Gate-to-source-wall capacitance of a fin array: pitch and height law

CONVENTIONS

x runs along the channel, y across the fins, z upward from the isolation surface z = 0.
Fins: pitch P, width W < P, height H, rectangular section.
Gate: a slab that fills the space between the fins and rises to z = H + h. The overtop h > 0 is measured from the fin top.
Source wall: a flat conductor parallel to the gate face, opposite every point of it, at distance s.
Spacer: uniform permittivity ε between gate face and wall.
The gate dielectric on the fin is given zero thickness.
One source side is counted. The array is periodic in y, so one period stands for all.

Model premise on the flux: no electric flux leaves the spacer through the fin surfaces, the isolation surface or the top plane z = H + h. By mirror symmetry, none crosses the planes midway between fins either.

Symbols:
A = gate face area per fin
C = capacitance per fin
c = capacitance per effective channel width
c∞ = limit of c for H → ∞ at fixed P, W, h, s, ε

PROBLEM 1. Area of the gate face

Find the gate area that faces the source wall in one period.

Solution.
Centre the fin at y = 0. The period is |y| < P/2.

Over the fin, |y| < W/2, the gate column runs from z = H to z = H + h. Its height is h.
Beside the fin, W/2 < |y| < P/2, the column starts at z = 0. Its height is H + h.

Sum the columns:
A = Wh + (P − W)(H + h)
  = P(H + h) − HW.

Reading: full rectangle of one period minus the fin section.
Sorted by height:
A = (P − W)H + Ph.
The first term is the gap between fins; the second is the strip above the fin tops.

PROBLEM 2. Field and capacitance of the spacer slot

The gate is at potential V, the wall at 0. Find the potential in the spacer and the capacitance per fin.

Solution.
Put the gate face at x = 0 and the wall at x = s. Try
φ(x) = V(1 − x/s).

Check the conditions:
- Laplace: φ is linear in x, so ∇²φ = 0.
- Conductors: φ(0) = V, φ(s) = 0.
- Remaining surfaces: their normals lie in the y–z plane, while ∇φ points along x. The normal flux is zero, as the premise demands.

The solution of Laplace's equation with these mixed conditions is unique, so this φ is the potential. The notch that the fin cuts into the area does not bend the field in this model.

Field: E = V/s.
Charge on the gate face: Q = εEA = εAV/s.
Hence
C = Q/V = εA/s = ε[P(H + h) − HW]/s.

Energy check: the stored energy is
U = (ε/2)(V/s)² · As = (1/2)(εA/s)V²,
which equals CV²/2 with the same C.

PROBLEM 3. Capacitance per effective width

The channel covers both sidewalls and the top of each fin. Normalise C to the effective channel width. Show that the number of fins drops out.

Solution.
Effective width of one fin:
two sidewalls + top = 2H + W.

For N periods in parallel, the capacitance is NC and the effective width is N(2H + W). N cancels:

c = C/(2H + W) = ε[P(H + h) − HW] / [s(2H + W)].

Unit check: ε has the unit F/m. The bracket is an area, and so is s(2H + W). Thus c is in F/m, a capacitance per length of channel width.

PROBLEM 4. Height law, and when the tall-fin limit is a floor

Find c∞. Decide whether c approaches it from above or from below.

Solution.
Split off the part of A that is proportional to 2H + W:
(P − W)H = (P − W)(2H + W)/2 − W(P − W)/2.

Insert this in A = (P − W)H + Ph and divide by 2H + W:
A/(2H + W) = (P − W)/2 + [Ph − W(P − W)/2]/(2H + W).

Define the threshold overtop
h* = W(P − W)/(2P).
Then
c = (ε/s) { (P − W)/2 + P(h − h*)/(2H + W) }.

For H → ∞ the second term vanishes:
c∞ = ε(P − W)/(2s).

Slope in height:
∂c/∂H = −2εP(h − h*)/[s(2H + W)²].

Three cases:
- h > h*: c falls with H and stays above c∞. The limit is a floor.
- h = h*: c = c∞ at every height.
- h < h*: c rises with H and stays below c∞. The limit is a ceiling.

A condition free of the pitch: h* = (W/2)(1 − W/P) < W/2. So h ≥ W/2 suffices for a floor at every pitch P > W.

Note the two normalisations. Per fin, ∂C/∂H = ε(P − W)/s > 0, so a taller fin has more capacitance. Per effective width, it has less when h > h*, because the overtop strip Ph is shared by more channel.

PROBLEM 5. Pitch law

Fix H, W, h, s and ε.
(a) How does c respond to the pitch?
(b) Which smaller pitch P₁ gives a fin of finite height H the value c∞ that belongs to the original pitch P? Take h > h*.

Solution.
(a) c is linear in P:
∂c/∂P = ε(H + h)/[s(2H + W)].

Relative response:
Λ = (P/c) ∂c/∂P = P(H + h)/[P(H + h) − HW].

The denominator is smaller than the numerator by HW, so Λ > 1. A relative pitch cut gives a relative reduction of c that is Λ times as large. By linearity this holds for finite cuts too, as long as the new pitch exceeds W.

(b) Set c(P₁, H) = c∞(P):
P₁(H + h) − HW = (P − W)(2H + W)/2.

Solve for the P₁ term:
P₁(H + h) = HW + (P − W)H + W(P − W)/2
          = PH + Ph*.

Hence
P₁ = P(H + h*)/(H + h).

For h > h* this is below P. The fins stay separate if P₁ > W.

PROBLEM 6. Height needed to come near the floor

Let h > h*. At which height H_η does c exceed c∞ by the fraction η?

Solution.
Divide the split form of c by c∞:
c/c∞ − 1 = 2P(h − h*)/[(P − W)(2H + W)].

Set the right side equal to η and solve:
2H_η + W = 2P(h − h*)/[η(P − W)],
H_η = P(h − h*)/[η(P − W)] − W/2.

A physical height requires H_η > 0. The total 2H_η + W scales as 1/η: half the excess needs twice the effective width per fin.

PROBLEM 7. Silicon fins at 27 nm pitch

Given: P = 27 nm, W = 6 nm, H = 50 nm.
Assumed for the model: overtop h = 15 nm, spacer thickness s = 6 nm, relative spacer permittivity κ = 5, so ε = κε₀.

Find
(a) the face area and the capacitance per fin,
(b) c, c∞ and the type of limit,
(c) c at other fin heights,
(d) the height for an excess η = 0.1,
(e) the effect of the pitch.

Solution.
(a) Full rectangle: P(H + h) = 1755 nm².
Fin section: HW = 300 nm².
Face area: A = 1455 nm².
Capacitance per fin: C = κε₀A/s = 1.07 × 10⁻¹⁷ F.

(b) Effective width: 2H + W = 106 nm.
c = C/(2H + W) = 1.01 × 10⁻¹⁰ F/m.
c∞ = κε₀(P − W)/(2s) = 7.75 × 10⁻¹¹ F/m.
Threshold: h* = W(P − W)/(2P) = 2.33 nm.
The assumed overtop is larger than h*, so c∞ is a floor.
Ratio: c/c∞ = 1.31.
This ratio contains neither κ nor s. Of the assumed parameters, it depends on h alone.

(c) Same P, W, h, s and κ, with other heights:

H = 25 nm:  c = 1.23 × 10⁻¹⁰ F/m,  c/c∞ = 1.58
H = 50 nm:  c = 1.01 × 10⁻¹⁰ F/m,  c/c∞ = 1.31
H = 100 nm:  c = 8.97 × 10⁻¹¹ F/m,  c/c∞ = 1.16
H = 200 nm:  c = 8.37 × 10⁻¹¹ F/m,  c/c∞ = 1.08

c falls at each step and stays above the floor, as h > h* requires.

From which side does c approach c∞ when the overtop changes? The plot shows c/c∞ against the fin height H for three overtops h, with P = 27 nm and W = 6 nm held fixed. For h = 15 nm and h = 5 nm the curves fall towards the line c = c∞, while for h = 1 nm, which is below h*, the curve rises towards it.

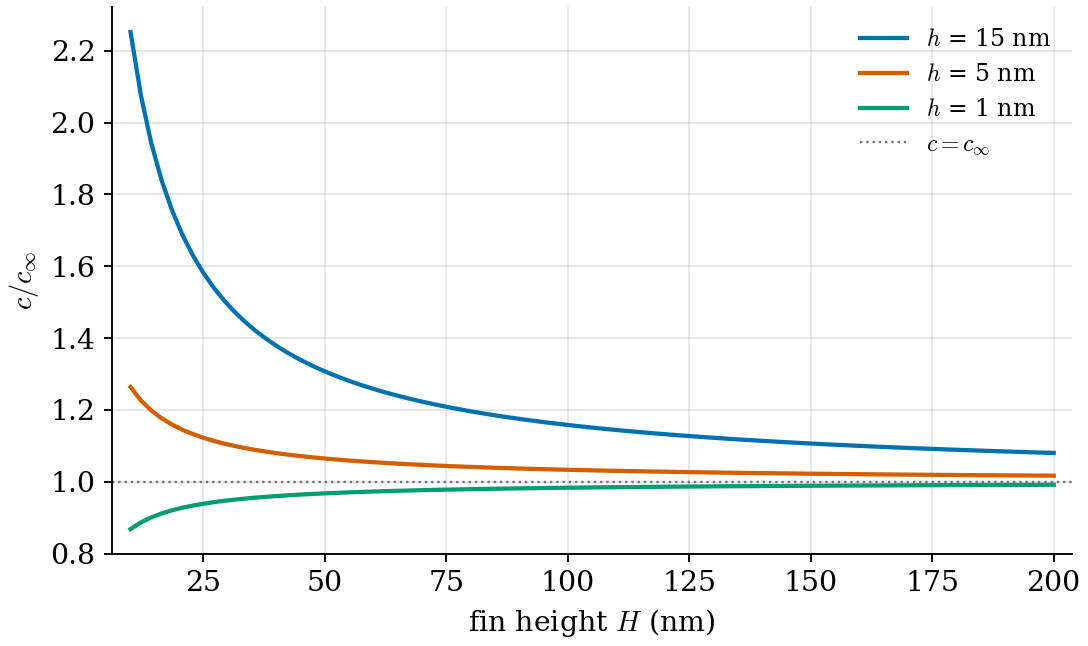

(d) H_η = P(h − h*)/[η(P − W)] − W/2 = 160 nm.
This is more than twice the given fin height.

(e) Pitch slope times 1 nm:
κε₀(H + h)/[s(2H + W)] × 1 nm = 4.52 × 10⁻¹² F/m.
Relative response: Λ = 1.21.
A pitch cut of 1 nm therefore lowers c by the fraction Λ × (1 nm)/P = 0.0447.

Pitch that brings the given fin height down to the floor value of the original pitch:
P₁ = P(H + h*)/(H + h) = 21.7 nm.
It exceeds W, so the fins stay separate.

Result for this model: c = 1.01 × 10⁻¹⁰ F/m at the given fin geometry, with the floor c∞ = 7.75 × 10⁻¹¹ F/m for tall fins at the same pitch. Height reduces the share of the overtop strip; the floor itself moves with P − W, ε and s.